Appendix: Sharp corners and the spread of hole areas in crossed spacer gratings

Convention and sharp-corner result

Two orthogonal gratings define a hole wherever their spaces cross. Along one axis the space widths alternate as s(1+e), s(1−e); along the other, as s(1+f), s(1−f), with 0 ≤ e, f < 1. Pitch walking here means the difference between neighbouring spaces, which is twice es along the first axis and twice fs along the other. Each grating contributes whole periods, so the four pairings of widths are equally common.

If every hole is the full rectangle where two spaces cross, its area is

A₀ = s²(1 ± e)(1 ± f),

with independent signs. The mean is s². The mean of A₀²/s⁴ is (1+e²)(1+f²), so the relative variance (variance divided by squared mean) is

V₀ = (1+e²)(1+f²) − 1 = e² + f² + e²f².

The four areas are distinct when e and f are both nonzero and unequal. If f = 0 and e > 0, they merge into two equally common values, s²(1 ± e).

Where the assumption enters

The assumption examined is that the corners are sharp. It enters at A₀, where the hole area is set equal to the product of two widths.

Replace each corner by a quarter circle of radius r, the same in all holes, with 2r no larger than the smallest space. One corner then loses a square of area r² less a quarter disc of area πr²/4. Four corners lose (4−π)r², whatever the widths of the hole. Hence

A = s²[(1 ± e)(1 ± f) − κ], κ = (4−π)r²/s².

The first correction

Subtracting the same area from every hole lowers the mean to s²(1−κ) but leaves the differences between holes, and therefore the absolute variance s⁴V₀, unchanged. The relative variance becomes

V = V₀/(1−κ)².

Since 2r ≤ s, κ is at most (4−π)/4, which is below 1. Expansion in κ gives

V = V₀(1 + 2κ + …).

The first correction is therefore +2κV₀, of second order in r/s. The remaining terms sum to V₀κ²(3−2κ)/(1−κ)², which is positive when r > 0 and V₀ > 0; the first correction then falls short of the full increase.

Size for walking in one grating

Take s = 15 nm, walking of 2 nm in one grating and none in the other. Then f = 0 and e = 0.0667, with spaces of 16 nm and 14 nm in the walking grating. Let the corner radius have the assumed value r = 4 nm, which gives κ = 0.0610.

Quantity: sharp corners; rounded corners
Larger area: 240 nm²; 226 nm²
Smaller area: 210 nm²; 196 nm²
Mean area: 225 nm²; 211 nm²
Relative variance: 0.00444; 0.00504
Relative standard deviation: 6.67 %; 7.10 %

The first correction adds 2κV₀ = 5.43 × 10⁻⁴ to the relative variance, which is 12.2 % of V₀. The full expression gives an increase of 13.4 %. These increases belong to the model with the assumed radius; to first order they scale as r². The two areas differ by 2es² = 30 nm² with either corner shape, so the larger relative spread comes entirely from the smaller mean.

The first correction falls further and further below the full increase in relative variance as the corners become rounder. Both are plotted as percentages of V₀ against the corner radius r, with s = 15 nm and walking of 2 nm in one grating held fixed. The curves end at r = 7 nm, where 2r equals the smallest space.

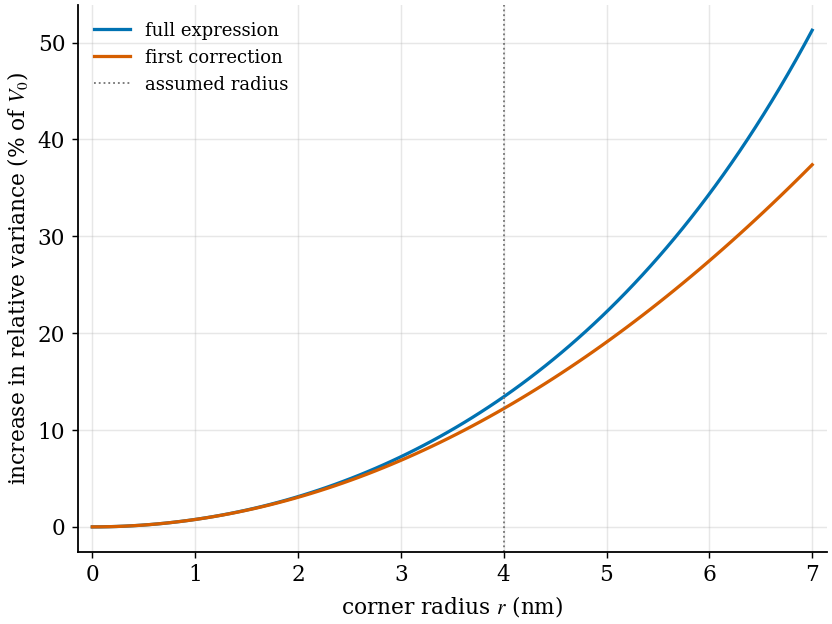

